# The stiff source in the two-mode derivation of the Josephson relations

## 1. Two coupled condensates

Premises and conventions:

- Each electrode $j=1,2$ is described by one amplitude $\psi_j=\sqrt{n_j}\,e^{i\theta_j}$, where $n_j$ is its number of pairs.
- The elementary charge is $e>0$, so a pair carries $-2e$.
- The voltage is $V=V_1-V_2$ and the phase difference is $\varphi=\theta_1-\theta_2$. Current through the barrier counts positive from 1 to 2.
- The pair energies $-2e\,V_j$, measured from their mean, are $-eV$ and $+eV$.
- The barrier couples the amplitudes through a real constant $K>0$. There is no magnetic field, quasiparticle current or noise.

The equations of motion are

$$
i\hbar\dot\psi_1=-eV\psi_1-K\psi_2,\qquad i\hbar\dot\psi_2=+eV\psi_2-K\psi_1 .
$$

Multiply each by its own $\psi_j^*$. The imaginary parts give the rate of pair transfer,

$$
\dot n_1=-\dot n_2=\frac{2}{\hbar}\,K\sqrt{n_1n_2}\,\sin\varphi .
$$

The real parts give

$$
\hbar\dot\theta_1=eV+K\sqrt{n_2/n_1}\,\cos\varphi,\qquad \hbar\dot\theta_2=-eV+K\sqrt{n_1/n_2}\,\cos\varphi .
$$

A pair arriving in electrode 1 amounts to a charge $+2e$ passing from 1 to 2. The supercurrent and the phase difference therefore obey

$$
I_s=\frac{4eK}{\hbar}\sqrt{n_1n_2}\,\sin\varphi,\qquad
\hbar\dot\varphi=2e\,V+K\,\frac{n_2-n_1}{\sqrt{n_1n_2}}\,\cos\varphi . \tag{1}
$$

## 2. The assumption and where it enters

**Stiff source.** The external circuit replaces every transferred pair at once, without changing the phases. No charge accumulates: $n_1=n_2=N$, and $V(t)$ is prescribed.

This is used in three places.

1. The prefactor of $\sin\varphi$ in (1) becomes a constant, $I_c=4eKN/\hbar$.
2. The $\cos\varphi$ term in (1) vanishes.
3. $V$ does not depend on $I_s$, so the phase follows by integrating a known function.

The first two give the Josephson relations

$$
I_s=I_c\sin\varphi,\qquad \dot\varphi=\frac{2e}{\hbar}\,V. \tag{2}
$$

The third turns a constant $V$ into a sinusoidal current of frequency $(2e/h)\,V$, with $2e/h$ = 483.6 GHz per mV.

**Driven junction.** Prescribe $V=\bar V-V_{\rm rf}\cos\omega t$, with $\omega=2\pi f$. Put $\tau=\omega t$ and $a=2e\,V_{\rm rf}/\hbar\omega$. The current then contains the frequencies $2e\bar V/\hbar$ plus integer multiples of $\omega$. One of them is zero when

$$
\bar V=\bar V_k=k\,\frac{hf}{2e},\qquad k\ \text{an integer}. \tag{3}
$$

On this step $k$ the phase is

$$
\varphi_0(\tau)=\chi+k\tau-a\sin\tau ,
$$

with $\chi$ a constant of integration. Write $J_l\equiv J_l(a)$ for the Bessel functions of the first kind. The Jacobi–Anger expansion gives

$$
e^{i\varphi_0}=\sum_{m=-\infty}^{\infty}J_{k-m}\,e^{i(\chi+m\tau)} . \tag{4}
$$

Let $\langle\cdot\rangle$ denote the average over one period of $\tau$. It selects $m=0$, so the dc current is

$$
I_0=I_c\langle\sin\varphi_0\rangle=I_cJ_k\sin\chi .
$$

As $\chi$ varies, the current covers a range of half-width $I_c|J_k|$ at the fixed voltage (3).

## 3. Dropping the assumption

Let the source prescribe a current instead, $I_b=I_0+I_{\rm rf}\sin\omega t$. It still adds and removes pairs without changing the phases. Any difference between $I_b$ and $I_s$ now charges the junction capacitance $C$, taken as constant. With $Q$ the charge on electrode 1,

$$
Q=CV,\qquad \dot Q=I_b-I_s,\qquad n_{1,2}=N\mp\frac{Q}{2e}.
$$

Define the fractional imbalance $z=CV/(2eN)$. Then $\sqrt{n_1n_2}=N\sqrt{1-z^2}$ and $n_2-n_1=CV/e$. Insert these in (1) and eliminate $K=\hbar I_c/(4eN)$:

$$
I_s=I_c\sqrt{1-z^2}\,\sin\varphi,\qquad
\dot\varphi=\frac{2e}{\hbar}\,V\left[1+\frac{\eta\cos\varphi}{\sqrt{1-z^2}}\right],\qquad
\eta=\frac{\hbar I_cC}{8e^3N^2}.
$$

Each of the three uses has acquired a correction.

1. The current amplitude falls by the fraction $z^2/2$, to leading order.
2. The phase rate is modulated with relative amplitude $\eta$, to leading order.
3. The voltage responds to the supercurrent through $C\dot V=I_b-I_s$.

At fixed $I_c$, $C$ and $V$, the first two scale as $N^{-2}$. The third survives as $N\to\infty$. Take that limit; Section 7 evaluates $z^2/2$ and $\eta$ for a finite $N$. The relations (2) then hold at each instant, but $V(t)$ is an unknown:

$$
\frac{\hbar C}{2e}\,\ddot\varphi+I_c\sin\varphi=I_0+I_{\rm rf}\sin\omega t .
$$

Divide by $\hbar C\omega^2/2e$ and let a prime denote $d/d\tau$:

$$
\varphi''+\varepsilon\sin\varphi=\varepsilon\,i_0+a\sin\tau . \tag{5}
$$

Here $i_0=I_0/I_c$ and $a=2eI_{\rm rf}/(\hbar C\omega^2)$, which is the earlier $a$ with $V_{\rm rf}=I_{\rm rf}/\omega C$. The remaining parameter is

$$
\varepsilon=\frac{2eI_c}{\hbar C\omega^2}=\frac{\omega_p^2}{\omega^2},\qquad \omega_p=\sqrt{\frac{2eI_c}{\hbar C}} . \tag{6}
$$

The plasma frequency $\omega_p$ is the angular frequency of small oscillations of the unbiased junction. Equivalently, $\varepsilon$ is the voltage $I_c/\omega C$ divided by the step spacing $hf/2e$.

For $\varepsilon\to0$ at fixed $a$, the phase $\varphi_0$ solves (5). **The stiff-source result is thus the zeroth order in $\varepsilon$.**

## 4. Locked solutions to first order

Call a solution locked on step $k$ if $\varphi(\tau+2\pi)=\varphi(\tau)+2\pi k$. Average the second relation in (2) over a period:

$$
\bar V=\frac{\hbar\omega}{2e}\langle\varphi'\rangle=k\,\frac{hf}{2e}.
$$

No expansion was used. Every locked solution of (5) has the mean voltage (3), whatever the value of $\varepsilon$. The correction must be sought in the waveform and in the dc current.

Write $\varphi=\varphi_0+u$, with $u$ periodic and $\langle u\rangle=0$. The last condition defines $\chi$. Equation (5) becomes

$$
u''=\varepsilon\,[\,i_0-\sin(\varphi_0+u)\,]. \tag{7}
$$

A periodic $u$ has $\langle u''\rangle=0$, which fixes the dc current belonging to each $\chi$:

$$
i_0=\langle\sin(\varphi_0+u)\rangle . \tag{8}
$$

**Phase.** Put $u=\varepsilon u_1+O(\varepsilon^2)$. By (4), (7) and (8),

$$
u_1''=-\sum_{m\ne0}J_{k-m}\sin(\chi+m\tau).
$$

Integrate twice, keeping $u_1$ periodic and of zero mean:

$$
u_1=\sum_{m\ne0}\frac{J_{k-m}}{m^2}\,\sin(\chi+m\tau). \tag{9}
$$

**Voltage.** The extra voltage is $(\hbar\omega/2e)\,\varepsilon u_1'=(I_c/\omega C)\,u_1'$. It has zero mean.

**Current.** Expand (8):

$$
i_0=J_k\sin\chi+\varepsilon\langle u_1\cos\varphi_0\rangle+O(\varepsilon^2).
$$

Take $\cos\varphi_0$ from the real part of (4), with summation index $l$, and use

$$
\langle\sin(\chi+m\tau)\cos(\chi+l\tau)\rangle=\tfrac12\,\delta_{l,-m}\sin2\chi .
$$

The terms $m$ and $-m$ contribute equally, which cancels the factor $\tfrac12$. The result is

$$
\boxed{\;\frac{I_0}{I_c}=J_k\sin\chi+\varepsilon S_k\sin2\chi+O(\varepsilon^2),\qquad
S_k=\sum_{m=1}^{\infty}\frac{J_{k-m}J_{k+m}}{m^2}\;} \tag{10}
$$

The first correction is a second harmonic in the relation between dc current and locking phase, although the instantaneous relation $I_s=I_c\sin\varphi$ has none.

## 5. Consequences

**Shape of the step.** For $J_k>0$ define the relative size of the correction,

$$
r_k=\frac{\varepsilon S_k}{J_k}.
$$

The two terms of (10) are $J_k(\sin\chi+r_k\sin2\chi)$. Take $|r_k|\ll1$.

- At $\chi=0$ their slope changes by the fraction $2r_k$.
- Near $\chi=\pi/2+\delta$ the bracket is $1-\delta^2/2-2r_k\delta$, to second order in $\delta$ and $r_k$. Its maximum moves to $\delta=-2r_k$.
- The maximum value is $1+2r_k^2$. The half-width $I_cJ_k$ therefore has no correction of first order in $\varepsilon$.

**No microwave drive.** Set $a=0$ and $k=1$, and let $\omega$ stand for $2e\bar V/\hbar$. Then (10) gives $I_0=0$, and (9) reduces to $u_1=\sin x$ with $x=\chi+\omega t$. To first order,

$$
V=\bar V\,(1+\varepsilon\cos x),\qquad
I_s=I_c\left(\sin x+\frac{\varepsilon}{2}\sin2x\right). \tag{11}
$$

The fundamental frequency is $2e\bar V/h$, set by the mean voltage. The voltage ripples with relative amplitude $\varepsilon$, and the current gains an overtone of relative amplitude $\varepsilon/2$. By (6), both fall as $\bar V^{-2}$.

## 6. Bound on the remainder

Use the norm $\|g\|=\langle g^2\rangle^{1/2}$. Let $L$ remove the mean of a periodic function and divide its $m$-th harmonic by $m^2$. By Parseval's theorem, $\|Lg\|\le\|g\|$. Equations (7) and (8) combine to

$$
u=\varepsilon L\sin(\varphi_0+u),\qquad\text{while}\qquad u_1=L\sin\varphi_0 .
$$

Since $|\sin p-\sin q|\le|p-q|$, the map defining $u$ is a contraction for $\varepsilon<1$. By the Banach fixed-point theorem there is then one locked solution for each $k$, $a$ and $\chi$.

The same inequality gives $\|u-\varepsilon u_1\|\le\varepsilon\|u\|$. With $b=\|u_1\|$, the triangle inequality yields

$$
\|u\|\le\rho=\frac{\varepsilon b}{1-\varepsilon}.
$$

From (9),

$$
b^2=\frac12\sum_{m=1}^{\infty}\frac{J_{k-m}^2+J_{k+m}^2-2\cos(2\chi)\,J_{k-m}J_{k+m}}{m^4}.
$$

Two approximations led from (8) to (10). Linearising the sine in $u$ costs at most $\|u\|^2/2$. Replacing $u$ by $\varepsilon u_1$ costs at most $\|u-\varepsilon u_1\|$, by the Cauchy–Schwarz inequality. Hence

$$
\left|\,i_0-J_k\sin\chi-\varepsilon S_k\sin2\chi\,\right|\le B_k=\varepsilon\rho+\frac{\rho^2}{2}. \tag{12}
$$

Because $b\le\|\sin\varphi_0\|\le1$, the remainder is of order $\varepsilon^2$ uniformly in $\chi$.

## 7. Size in a voltage-standard junction

Take a model of an Nb/AlOx/Nb junction driven at $f$ = 70 GHz. Its parameters are assumed, and the numbers below belong to this model:

- area 500 µm²;
- critical current density $j_c$ = 20 A/cm²;
- capacitance per area $c_s$ = 50 fF/µm²;
- $N$ = 10¹² pairs in each electrode.

These give $I_c$ = 100 µA, $C$ = 25 pF and a plasma frequency $\omega_p/2\pi$ = 17.5 GHz. The step spacing is $hf/2e$ = 144.75 µV, and the scale of the extra voltage is $I_c/\omega C$ = 9.09 µV. Their ratio is $\varepsilon$ = 0.0628.

The area cancels in $\varepsilon=2ej_c/(\hbar c_s\omega^2)$. At this $f$ and $c_s$, the condition $\varepsilon<1$ of Section 6 requires $j_c$ below 318 A/cm².

**Without drive**, at a mean voltage of one step spacing, (11) gives a voltage ripple of 6.28 % and a current overtone of 3.14 %.

**With drive**, set $a$ for each step at the first maximum of $J_k$. The last two rows are evaluated at $\chi=\pi/4$, where the first-order term of (10) is largest.

| Quantity | $k=1$ | $k=3$ | $k=5$ |
|---|---|---|---|
| Step voltage $\bar V_k$ (µV) | 144.75 | 434.25 | 723.74 |
| Drive amplitude $a$ | 1.84 | 4.20 | 6.42 |
| $J_k$ | 0.582 | 0.434 | 0.374 |
| $S_k$ | 0.0855 | 0.0884 | 0.0816 |
| Relative correction $r_k$ (%) | 0.923 | 1.28 | 1.37 |
| Half-width $I_cJ_k$ (µA) | 58.2 | 43.4 | 37.4 |
| First-order term $\varepsilon S_kI_c$ (µA) | 0.537 | 0.556 | 0.512 |
| Remainder bound $B_kI_c$ (µA) | 0.17 | 0.15 | 0.14 |

On all three steps the bound (12) is less than half of the first-order term, so that term fixes the sign of the correction at $\chi=\pi/4$. On the first step, the maximum of the two terms of (10) moves from $\chi=\pi/2$ to a phase lower by 0.0185 rad.

The bound (12) confines the departure of the dc current from its stiff-source value to a band of half-width $B_kI_c$ around the first-order term of (10). The figure shows this term and the limits of the band against $\chi$ on the first step, with $a$ = 1.84, $\varepsilon$ = 0.0628 and $I_c$ = 100 µA. The band lies above zero around $\chi=\pi/4$ and below zero around $\chi=3\pi/4$, and it leaves the sign of the correction open only near the zeros of $\sin2\chi$.

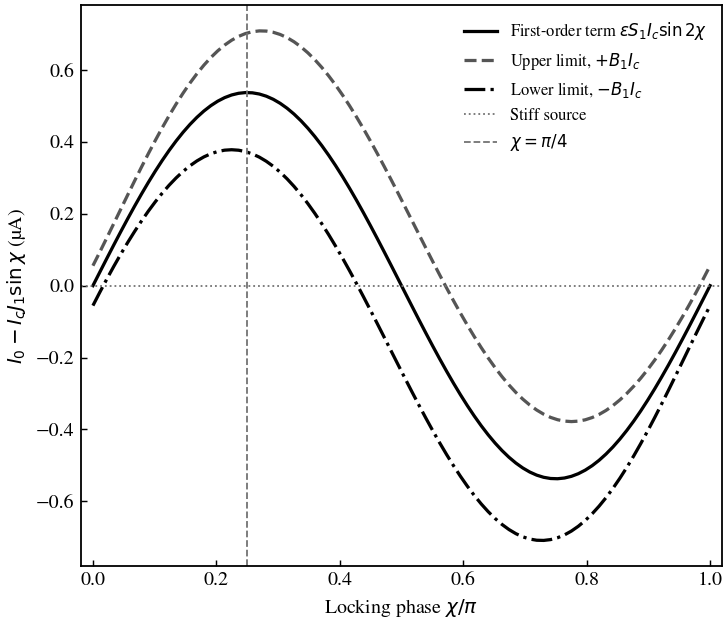

**The two finite-$N$ terms.** The largest zeroth-order voltage on these steps is $(k+a)hf/2e$ for $k=5$, which is 1.65 mV. There $z^2/2$ = 8.3 × 10⁻¹⁵. The modulation of the phase rate is $\eta$ = 8.0 × 10⁻¹⁸. Both are more than ten orders of magnitude below $\varepsilon$.

Of the three uses of the stiff source, the prescribed voltage therefore carries the leading correction in this model. It adds to the dc current a term in $\sin2\chi$ whose amplitude is 0.92 % of the half-width on the first step and 1.4 % on the fifth. On the three steps of the table, where $J_k>0$ and $|r_k|\ll1$, the half-width is unchanged to first order. Every locked solution of (5) has the step voltage $k\,hf/2e$.